# Choosing formulas for a band-limited kernel on a sphere

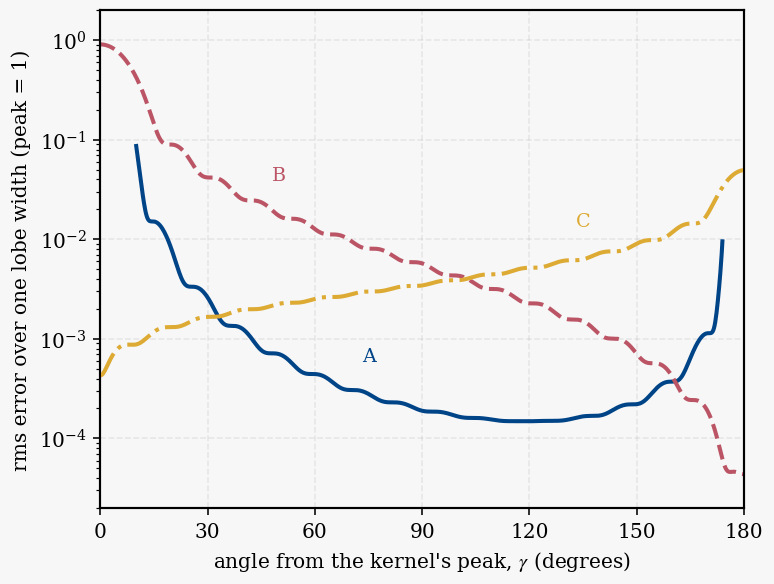

**Need.** A code smooths functions on a sphere by keeping only spherical harmonics with $l\le 15$. It needs the corresponding kernel $k(\gamma)$, scaled to 1 at its peak, at every angle $\gamma$. Its library already holds three closed formulas, which are to be used as they stand. Replace the Legendre sum with as few of the three as possible. The rms error over any window one lobe wide ($180^\circ/16\approx 11^\circ$) must stay below $3\times10^{-3}$.

**Options.** With $N=16$ and angles in radians:

- **A, travelling lobes:** $\displaystyle \frac{1}{N}\sqrt{\frac{2}{\pi N\sin\gamma}}\;\frac{\sin(N\gamma-\pi/4)}{\sin(\gamma/2)}$
- **B, antipodal spot:** $-J_0[N(\pi-\gamma)]/N$
- **C, flat disc:** $2J_1(N\gamma)/(N\gamma)$

The curves show each formula's error against the exact sum, with the window centred at $\gamma$.

## Can two formulas do it?

Lay a ruler across the figure at $3\times10^{-3}$. Only C is under it at the peak, and only B at the antipode, so both are required. A cannot replace either one, because its factor $1/\sqrt{\sin\gamma}$ diverges at both ends.

C rises through the ruler near $75^\circ$, while B comes under it only near $110^\circ$. The gap is about three windows wide, so no choice of switching angle can hide it. The remaining curve crosses the gap with roughly a factor of ten to spare. The design needs all three formulas.

## What goes wrong with C?

The cause shows what A adds. Far from the peak, C's lobes have the amplitude $2\sqrt{2/\pi}\,(N\gamma)^{-3/2}$ and the same phase, $N\gamma-\pi/4$, as those of A. At $90^\circ$ the amplitudes are

$$\text{C: } 0.0127,\qquad \text{A: } 0.0176 .$$

Two sinusoids in phase differ by a sinusoid, here of amplitude $0.0049$ and rms $0.0049/\sqrt2\approx0.0035$. Compare that with the height of C above $90^\circ$: the amplitude mismatch accounts for essentially the whole error. C puts the ripples in the right places but makes them too weak, since it spreads them over a plane instead of a closed surface. A supplies the missing strength and keeps the ripples where they are, which makes it a natural partner to take over from C.

## Where to switch

The left crossing of A and C, near $33^\circ$, gives the smallest error if each window is assigned to one formula. But a real window can straddle the switch, and the two curves have very different slopes there. Moving left, A soon breaks the budget; moving right, C worsens slowly. The switch therefore belongs to the right of the crossing, at $40^\circ$.

For a window containing both formulas, the squared error is at most the sum of the two full-window squared errors:

$$e\le\sqrt{e_A^2+e_C^2}.$$

At $40^\circ$, reading $e_C\approx2.0\times10^{-3}$ and $e_A\approx1.3\times10^{-3}$ gives $e\lesssim2.4\times10^{-3}$. Straddling windows have centres between about $34^\circ$ and $46^\circ$, and across that range the same bound stays near or below this value.

The second switch is easier. Put it at $160^\circ$, beside the right-hand crossing of A and B, and check the height of both curves within half a window on either side. Even their combined error stays below $10^{-3}$.

## Choice

| Angle | Formula |
|---|---|
| $0^\circ$ to $40^\circ$ | C |
| $40^\circ$ to $160^\circ$ | A |
| $160^\circ$ to $180^\circ$ | B |

**Margin:** the limiting place is the first switch, where the error bound is about $2.4\times10^{-3}$ against the allowed $3\times10^{-3}$, a factor of about 1.25. This margin applies to the rms over a window; a tolerance on the error at every single point would need a separate check.

If the budget were relaxed to $6\times10^{-3}$, the answer would change. C and B could then meet near their crossing, where even the combined bound, $\sqrt2$ times the crossing height, fits. Formula A, the most accurate over most of the angular range, would be the one to drop.